# Water in a silicon V-groove: filling and wedge covariance

## Problem

A long V-groove of depth 500 nm is etched in Si(100). Its two walls are $\{111\}$ planes with normals $[111]$ and $[1\bar1\bar1]$, tilted by $\alpha$ from the wafer surface. Water is represented by a model liquid at $T=$ 300 K, with assumed surface tension $\sigma=$ 0.072 J/m² and assumed number-density difference between liquid and vapour $\Delta\rho=$ 33 nm⁻³. The vapour is ideal, gravity is left out, and wall forces are short-ranged. The contact angle $\theta$ is measured through the liquid.

**(a)** For an assumed $\theta=$ 40°, does the groove fill at saturation? How high is the meniscus above the groove bottom, at its midpoint, when $p/p_{\rm sat}=$ 0.99?

**(b)** At saturation, let $\theta-\alpha=$ 0.5° (assumed). Treat a slab of the groove, of assumed thickness $b=$ 0.5 nm along the groove, as a two-dimensional system whose meniscus is uniform across $b$. What is the mean midpoint height $\langle l\rangle$?

**(c)** By what factor does the mean height grow when $\theta-\alpha$ falls to an assumed 0.05°, in the slab and in a three-dimensional groove?

In (b) and (c) the groove is taken as infinitely deep.

## Solution

### Comment 1: where the angle comes from

The tilt of a wall equals the angle between its normal and $[100]$. Hence $\cos\alpha=1/\sqrt3$ for both walls, and $\alpha=$ 54.7°.

### Comment 2: why no other shape upsets the filling condition

Let liquid cover the groove bottom up to distances $s_1,s_2$ along the walls, with a meniscus of length $A$ in cross-section. By Young's law, wetting a unit area of wall gains $\sigma\cos\theta$. At coexistence the grand potential per groove length, relative to the dry groove, is

$$\frac{\Delta\Omega}{L}=\sigma\left[A-(s_1+s_2)\cos\theta\right]\ \ge\ \sigma(s_1+s_2)(\cos\alpha-\cos\theta).$$

The bound holds because a curve is at least as long as its horizontal projection. For $\theta>\alpha$ every such filling costs energy. For $\theta<\alpha$ a flat meniscus attains the bound, and $\Delta\Omega$ falls as the level rises, up to the groove edge. The boundary is therefore $\theta=\alpha$. In (a), 40° lies below 54.7°, so **the groove fills at saturation**.

### Comment 3: the meniscus below saturation

Let $\Delta\mu=\mu_{\rm sat}-\mu>0$. With constant $\Delta\rho$, each unit volume of liquid costs $\Delta\rho\,\Delta\mu$. At fixed end points and fixed liquid area, the shortest meniscus is a circular arc. Take it symmetric, with radius $r$, half-angle $\varphi$ and its centre in the vapour:

$$\frac{\Delta\Omega}{L}=\sigma\left[2r\varphi-\frac{2r\sin\varphi\cos\theta}{\cos\alpha}\right]+\Delta\rho\,\Delta\mu\;r^2\left[\sin^2\varphi\tan\alpha-\varphi+\sin\varphi\cos\varphi\right].$$

The last bracket is the triangle below the chord minus the circular segment, in units of $r^2$. Setting the derivatives with respect to $r$ and $\varphi$ to zero is satisfied by

$$r=R=\frac{\sigma}{\Delta\rho\,\Delta\mu},\qquad \varphi=\alpha-\theta .$$

These are Laplace's and Young's conditions. At this point $\Delta\Omega/L$ equals minus $\Delta\rho\,\Delta\mu$ times the liquid area, so the state lies below the dry groove. The midpoint is at the chord height minus the sagitta:

$$l=R\left(\sin\varphi\tan\alpha-1+\cos\varphi\right)=\frac{\sigma}{\Delta\rho\,\Delta\mu}\left(\frac{\cos\theta}{\cos\alpha}-1\right).$$

**Numbers for (a).** For the ideal vapour, $\Delta\mu=kT\ln(p_{\rm sat}/p)=$ 0.260 meV.

- The pressure difference is $\Delta\rho\,\Delta\mu=$ 1.37 MPa.
- The radius is $R=$ 52.4 nm.
- The midpoint height is **$l=$ 17.1 nm**.

The contact lines sit at height $R\sin\varphi\tan\alpha=$ 18.9 nm, below the groove edge.

### Comment 4: where covariance comes from in two dimensions

Now $\theta>\alpha$ and $\Delta\mu=0$. Let $\Sigma$ be the line tension of an isotropic interface, an energy per length. First take a shallow wedge, $\theta,\alpha\ll1$, with wall height $\alpha|x|$. Write the interface height as $\alpha|x|+\eta(x)$. On $-L<x<L$ the gradient energy is

$$\frac{\Sigma}{2}\int\left(\eta'+\alpha\,{\rm sgn}\,x\right)^2dx=\frac{\Sigma}{2}\int\eta'^2dx-2\Sigma\alpha\,\eta(0)+\text{const},$$

where the constant holds for fixed $\eta(\pm L)$. The wedge thus acts on the planar problem through one factor, $e^{2\Sigma\alpha l/kT}$ with $l=\eta(0)$.

For a contact attraction, the planar transfer operator has the bound state $\psi_0\propto e^{-\kappa l}$. Its binding free energy per length, $(kT\kappa)^2/2\Sigma$, must equal $\Sigma(1-\cos\theta)\simeq\Sigma\theta^2/2$, so $\kappa=\Sigma\theta/kT$. For $\theta>\alpha$ and $L\to\infty$ this state dominates: each half gains the exponent $\Sigma\theta^2L/2kT$, against $\Sigma\alpha^2L/2kT$ for a detached interface. Then

$$P(l)\propto\psi_0^2\,e^{2\Sigma\alpha l/kT}\propto e^{-2\Sigma(\theta-\alpha)l/kT},$$

which is the planar distribution with $\theta$ replaced by $\theta-\alpha$.

### Comment 5: the same replacement at a steep wall

The silicon groove is not shallow. As a model premise, let $l$ be the fluctuating coordinate with measure $dl$, and give each $l$ the Boltzmann factor of its cheapest shape. That shape has a straight piece from the midpoint to each wall. If a piece ends at distance $s$ along the wall, it costs

$$\Sigma\left[\sqrt{s^2-2sl\sin\alpha+l^2}-s\cos\theta\right].$$

The minimum lies at $s=l\cos(\theta-\alpha)/\sin\theta$ and equals $\Sigma l\sin(\theta-\alpha)$. On a planar wall, $\alpha=0$, it is $\Sigma l\sin\theta$. Covariance therefore survives in this model at steep walls. With two sides,

$$P(l)\propto e^{-2\Sigma l\sin(\theta-\alpha)/kT},\qquad \langle l\rangle=\frac{kT}{2\Sigma\sin(\theta-\alpha)},$$

and for small $\theta-\alpha$ the mean becomes $kT/[2\Sigma(\theta-\alpha)]$.

**Numbers for (b).** The slab has $\Sigma=\sigma b=$ 3.60 × 10⁻¹¹ J/m, and $kT=$ 4.14 × 10⁻²¹ J. Hence **$\langle l\rangle=$ 6.59 nm**.

### Comment 6: why the third dimension changes the power

Let the height $l(y)$ vary slowly along the groove, with a meniscus flat in cross-section and of width $2l\cot\alpha$. Its area per $dy$ is $2l\cot\alpha\sqrt{1+l'^2}$, and the wetted wall area is $2l/\sin\alpha$. With $\delta=\theta-\alpha$, to leading order in $\delta$ and $l'^2$,

$$\frac{H}{kT}=\frac{\sigma}{kT}\int dy\left[\cot\alpha\;l\,l'^2+2\delta\,l\right].$$

The gradient term carries a factor $l$ because a fuller groove has a wider meniscus. Set $l=\lambda\tilde l$ and $y=\zeta\tilde y$. Both terms lose their dependence on $\delta$ and $\sigma/kT$ if

$$\frac{\sigma}{kT}\frac{\lambda^3}{\zeta}=1,\quad \frac{\sigma}{kT}\,\delta\lambda\zeta=1
\quad\Rightarrow\quad \lambda=\sqrt{\frac{kT}{\sigma}}\;\delta^{-1/4},\quad \zeta=\sqrt{\frac{kT}{\sigma}}\;\delta^{-3/4}.$$

If the measure and the condition at $l=0$ bring in no further length, $\langle l\rangle$ is $\lambda$ times a number that depends on $\alpha$. Thus $\langle l\rangle\propto(\theta-\alpha)^{-1/4}$.

$\theta-\alpha$ runs from 0.05° to 0.5° in the plot, which shows $\langle l\rangle$ relative to its value at 0.5° for the slab and the three-dimensional groove, at saturation with $T$, $\sigma$, $\alpha$ and the slab thickness $b$ held fixed. Towards smaller offsets both mean heights grow, but the slab's line is much steeper, so the two growth factors move apart as the filling boundary is approached.

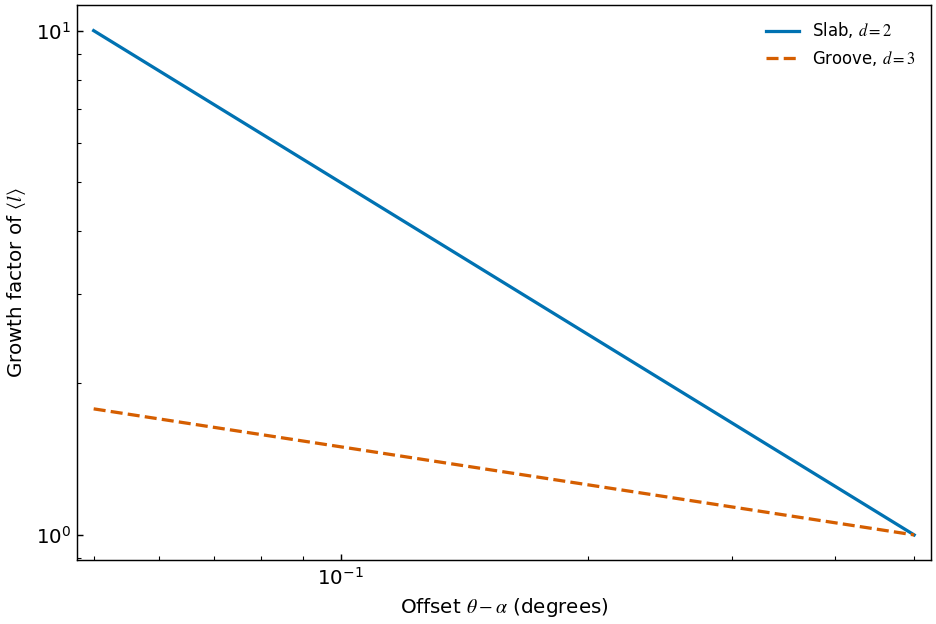

**Numbers for (c).** Applying these laws at both offsets gives:

| System | Growth of $\langle l\rangle$ from 0.5° to 0.05° |
|---|---|
| Slab, $d=2$ | 10.0 |
| Groove, $d=3$ | 1.78 |